\section*{The claim and its conventions}

\textbf{Lecturer.} A metal tip grows in an ion conductor. Far from the tip the mobile ions M$^{z+}$ have number density $c_0$. At small overpotential the growth speed is largest at the tip radius
\begin{equation}
r_*=\frac{4\gamma\Omega}{ze|\eta|}, \qquad v_*=\frac{Dc_0(ze|\eta|)^2}{8\gamma k_BT}.
\label{claim}
\end{equation}
Here $\gamma$ is the interfacial energy per area, $\Omega$ the volume per metal atom, $D$ the diffusion coefficient of the ions and $e>0$ the elementary charge. The overpotential $\eta$ is the potential step from conductor to metal, minus its equilibrium value for flat metal facing ions at density $c_0$. Deposition on flat metal needs $\eta<0$, so I write $A=ze|\eta|$ for the driving energy per atom.

\textbf{Student.} I doubt that there is a best radius. A sharper tip has a steeper concentration gradient, so the speed should rise without limit as $r$ shrinks.

\textbf{Lecturer.} That argument counts the supply of ions and omits the energy of the new surface. The surface cost per atom also grows as $1/r$, and it cancels the driving energy at a finite radius. We shall find the speed twice, first from concentrations and then from energy.

\textbf{Student.} First tell me what a ``spherical tip'' is. A dendrite is not a ball.

\textbf{Lecturer.} The tip is a cap of a sphere of radius $r$, and it fills a solid angle $\omega$ seen from its centre of curvature. Ions approach radially inside that cone. The speed $v$ is the speed of the cap along its own normal.

\textbf{Student.} A needle that moves rigidly at speed $v$ has normal speed $v\cos\theta$ at angle $\theta$ from its axis. Your cap has the same normal speed everywhere.

\textbf{Lecturer.} The two agree at the apex, where $\theta=0$, and $v$ is the apex speed. The premise is that the ion flux at the apex is that of a sphere with the same radius.

\section*{First route: surface concentration and diffusion}

\textbf{Lecturer.} Let the interface react fast enough to stay in local equilibrium. The reaction is M$^{z+}+z\,$e$^-\rightleftharpoons$ M. For dilute ions the chemical potential contains $k_BT\ln c$. A change $\eta$ of the potential step shifts the electrochemical energy of the reactants by $-ze\eta$, relative to the metal atom.

The curved interface puts the metal under the Laplace pressure $2\gamma/r$. For incompressible metal this raises the chemical potential of an atom by $2\gamma\Omega/r$. Equilibrium at surface density $c_s$ therefore requires
\begin{equation}
k_BT\ln\frac{c_s}{c_0}-ze\eta=\frac{2\gamma\Omega}{r}.
\end{equation}
With $\eta=-|\eta|$ this becomes
\begin{equation}
c_s=c_0\exp\left(-\frac{A-2\gamma\Omega/r}{k_BT}\right).
\label{surface}
\end{equation}

\textbf{Student.} So a very small tip has $c_s>c_0$, and it dissolves even though the overpotential is cathodic?

\textbf{Lecturer.} Yes. Growth stops where $c_s=c_0$, which defines the critical radius
\begin{equation}
r_c=\frac{2\gamma\Omega}{A}.
\label{critical}
\end{equation}
Smaller tips dissolve and larger ones grow. For $A\ll k_BT$ and $r\ge r_c$ the exponent in (\ref{surface}) is small, and to first order
\begin{equation}
c_0-c_s=\frac{c_0}{k_BT}\left(A-\frac{2\gamma\Omega}{r}\right).
\label{difference}
\end{equation}

Now take the diffusion. Let the electric potential in the conductor be uniform, so that the ions move by diffusion. In a steady state the density at distance $\rho$ from the centre obeys
\begin{equation}
\frac{d}{d\rho}\left(\rho^2\frac{dc}{d\rho}\right)=0,
\qquad c(r)=c_s,\qquad c(\infty)=c_0.
\end{equation}
The solution and the inward flux density at the surface are
\begin{equation}
c(\rho)=c_0-(c_0-c_s)\frac{r}{\rho},
\qquad
j=D\left.\frac{dc}{d\rho}\right|_{\rho=r}=\frac{D(c_0-c_s)}{r}.
\end{equation}
Each arriving ion adds a volume $\Omega$, so $v=\Omega j$. Inserting (\ref{difference}) gives
\begin{equation}
v(r)=\frac{Dc_0\Omega}{k_BT}\,\frac{1}{r}\left(A-\frac{2\gamma\Omega}{r}\right).
\label{speed}
\end{equation}

\textbf{Student.} There is my $1/r$, and there is the term that spoils it. Where is the peak?

\textbf{Lecturer.} Set the derivative to zero:
\begin{equation}
\frac{dv}{dr}=\frac{Dc_0\Omega}{k_BT}\left(-\frac{A}{r^2}+\frac{4\gamma\Omega}{r^3}\right)=0
\quad\Rightarrow\quad r_*=\frac{4\gamma\Omega}{A}=2r_c.
\end{equation}
The speed vanishes at $r_c$, is positive beyond it and tends to zero as $r\to\infty$. The single stationary point is thus the maximum. There the bracket in (\ref{speed}) equals $A/2$, and
\begin{equation}
v_*=\frac{Dc_0\Omega}{k_BT}\,\frac{A}{4\gamma\Omega}\,\frac{A}{2}
=\frac{Dc_0A^2}{8\gamma k_BT}.
\end{equation}
This is (\ref{claim}).

\textbf{Student.} The atomic volume has dropped out of the speed. That looks like a slip, because larger atoms should build the tip faster.

\textbf{Lecturer.} At a fixed radius far above $r_c$ they do. But $r_*$ is proportional to $\Omega$, so larger atoms also move the best radius outward, where the flux is smaller. The two factors cancel.

\section*{Second route: free energy and drag}

\textbf{Student.} I could still distrust the surface concentration. Can you get the speed without it?

\textbf{Lecturer.} Yes, from an energy balance. Let the cap contain $N$ atoms in its cone, and count free energy from ions in the far reservoir and electrons in the metal:
\begin{equation}
N=\frac{\omega r^3}{3\Omega},\qquad
G=-AN+\gamma\omega r^2.
\end{equation}
The first term of $G$ follows from the definition of $\eta$. At $\eta=0$ an ion and its $z$ electrons join flat metal at no cost. Lowering the potential of the metal by $|\eta|$ raises the energy of each electron by $e|\eta|$, so the reaction then releases $A=ze|\eta|$.

\textbf{Student.} And the sides of the cone? They have area too.

\textbf{Lecturer.} They lie inside the metal and carry no interfacial energy. The free energy released per added atom is
\begin{equation}
f=-\frac{dG/dr}{dN/dr}
=\frac{A\omega r^2/\Omega-2\gamma\omega r}{\omega r^2/\Omega}
=A-\frac{2\gamma\Omega}{r}.
\label{force}
\end{equation}

Next find where this energy goes. Let $\dot N$ ions arrive per unit time. In a steady state the same number crosses each spherical section of the cone, so the inward flux density is $j(\rho)=\dot N/(\omega\rho^2)$. The mean ion speed is $j/c$. By the Einstein relation the drag coefficient of an ion is $k_BT/D$. The power dissipated per volume is then
\begin{equation}
c\,\frac{k_BT}{D}\left(\frac{j}{c}\right)^2=\frac{k_BT\,j^2}{Dc}.
\end{equation}

\textbf{Student.} You need $c(\rho)$ for that, and you promised not to solve for it.

\textbf{Lecturer.} I need its leading value. The chemical potential $k_BT\ln c$ of the ions falls by $f$ in total on the way in, and $f<A$. Hence $\ln(c_0/c)<A/k_BT$ throughout, and for $A\ll k_BT$ the density in the denominator may be set to $c_0$. The total dissipation is
\begin{equation}
P=\int_r^\infty \frac{k_BT}{Dc_0}\left(\frac{\dot N}{\omega\rho^2}\right)^2\omega\rho^2\,d\rho
=\frac{k_BT\,\dot N^2}{\omega Dc_0\,r}.
\label{dissipation}
\end{equation}

At constant temperature the free energy released per time, $f\dot N$, equals the dissipation if no other process consumes it. Setting $f\dot N=P$ gives
\begin{equation}
\dot N=\frac{\omega Dc_0\,r\,f}{k_BT}.
\end{equation}
The cap has area $\omega r^2$, so its speed is
\begin{equation}
v=\frac{\Omega\dot N}{\omega r^2}
=\frac{Dc_0\Omega}{k_BT\,r}\left(A-\frac{2\gamma\Omega}{r}\right).
\end{equation}
The solid angle has cancelled. To find the maximum without a derivative, use $y=r_c/r$ with $r_c=2\gamma\Omega/A$, the radius where $f=0$:
\begin{equation}
v=\frac{Dc_0A^2}{2\gamma k_BT}\,y(1-y)
=\frac{Dc_0A^2}{2\gamma k_BT}\left[\frac14-\left(y-\frac12\right)^2\right].
\label{square}
\end{equation}
The square is never negative, and it vanishes at $y=1/2$. So $r_*=2r_c$ and $v_*=Dc_0A^2/(8\gamma k_BT)$, as before.

\textbf{Student.} How much speed does a tip lose if it misses the best radius?

\textbf{Lecturer.} Equation (\ref{square}) gives $v/v_*=4y(1-y)$. At $r=4r_c$, twice the best radius, the ratio is $3/4$. At $r=r_c$, half the best radius, it is zero. Halving the radius stops growth, while doubling it costs a quarter of the speed.

\section*{Numbers for a model copper sulfide cell}

\textbf{Student.} Put in a case: a copper dendrite in Cu$_2$S at 5 mV.

\textbf{Lecturer.} Take a model of that cell at 300 K with $|\eta|=$ 5 mV. The assumed parameters are $z=$ 1, $\gamma=$ 0.5 J/m$^2$, $\Omega=$ 0.012 nm$^3$, $D=$ 10⁻⁸ cm$^2$/s and $c_0=$ 0.1 nm$^{-3}$. The formulas give
\begin{itemize}
\item critical radius $r_c$: 15.0 nm;
\item fastest-growing radius $r_*$: 30.0 nm;
\item largest speed $v_*$: 3.87 nm/s.
\end{itemize}
These values belong to the model. Doubling $|\eta|$ within the small-overpotential formulas halves $r_*$ and multiplies $v_*$ by four.

\textbf{Student.} But is the overpotential small? At this temperature $k_BT/e$ is 25.9 mV, so $u=A/k_BT$ is 0.193. You dropped higher powers of that.

\textbf{Lecturer.} Then keep the exponential in (\ref{surface}). With $y=r_c/r$ the speed is
\begin{equation}
v=\frac{Dc_0\Omega}{r_c}\,y\left[1-e^{-u(1-y)}\right].
\end{equation}
Its derivative with respect to $y$ vanishes when
\begin{equation}
e^{u(1-y)}=1+uy.
\end{equation}
As $y$ runs from 0 to 1, the left side falls from $e^u$ to 1 and the right side rises from 1 to $1+u$, so there is one root. Put $p=uy$ and take the logarithm:
\begin{equation}
p+\ln(1+p)=u,\qquad
r=\frac{u}{p}\,r_c,\qquad
v=\frac{Dc_0\Omega}{r_c}\,\frac{p^2}{u(1+p)}.
\label{full}
\end{equation}
For $u\to0$ the first relation gives $p\to u/2$, which restores $r=2r_c$ and $v=v_*$. For the model cell (\ref{full}) gives a radius of 29.3 nm and a speed of 3.69 nm/s. The radius is 2.3 per cent below $r_*$ and the speed 4.6 per cent below $v_*$.

How does the speed vary with the tip radius, and how much does the linearisation change it? The two curves show $v(r)$ from (\ref{speed}) and with the full exponential, for the model cell at $|\eta|=$ 5 mV and 300 K. Both rise steeply from the critical radius and fall slowly beyond the peak, and the linearised speed is slightly too high for growing tips.

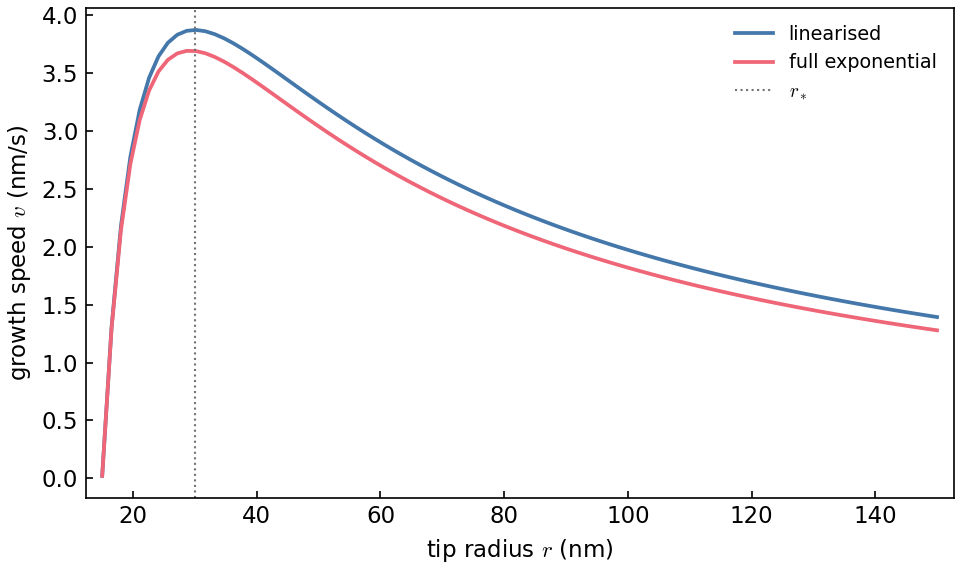

\textbf{Student.} One more objection. The surface moves, yet you used a steady concentration field.

\textbf{Lecturer.} Compare two times. Diffusion over a distance $r$ takes a time of order $r^2/D$, and the surface advances by $r$ in the time $r/v$. At the maximum their ratio is
\begin{equation}
\frac{v_*r_*}{D}=\frac{c_0\Omega\,u}{2}.
\end{equation}
In the model this is 1.2 × 10⁻⁴, so the field adjusts while the tip hardly moves. The steady field thus rests on $c_0\Omega u\ll1$. Ions already present in the volume taken over by the metal could supply at most a fraction $c_0\Omega$ of its atoms, here 0.0012, because $c_s<c_0$ for a growing tip.

\section*{What each route assumes}

\textbf{Student.} Both routes end at the same speed law. Did they use the same premises in different words?

\textbf{Lecturer.} Largely yes: they share a physical model and express it through different working equations. The first route assumes:
\begin{itemize}
\item local equilibrium at the interface;
\item incompressible metal under the Laplace pressure of an isotropic interface;
\item Fick's law, solved for a steady radial field;
\item $A\ll k_BT$, used to linearise the surface concentration.
\end{itemize}
The second route assumes:
\begin{itemize}
\item an isothermal balance in which drag on the diffusing ions consumes all the released free energy, so the interface reaction dissipates none;
\item an interfacial energy proportional to the area of the cap;
\item conservation of ions in a steady radial flow, and the Einstein relation for their drag;
\item $A\ll k_BT$, used to replace $c$ by $c_0$ in the dissipation.
\end{itemize}

\textbf{Student.} And the shared part?

\textbf{Lecturer.} Both take dilute ions that obey $k_BT\ln c$ and have constant $D$, a spherical flux at the apex, a reservoir much farther away than $r$, a uniform electric potential in the conductor, $c_0\Omega\ll1$, and no elastic work against the surrounding solid. Both compare tips of different radius at the same $\eta$ and $c_0$.

\textbf{Student.} Then neither route proves that a given dendrite has the radius $r_*$.

\textbf{Lecturer.} Correct. They prove that a tip of radius $r_*$ advances faster than a tip of any other radius under these premises. To assign $r_*$ to the leading dendrite, one must add the premise that tips of that radius are present and keep it as they grow.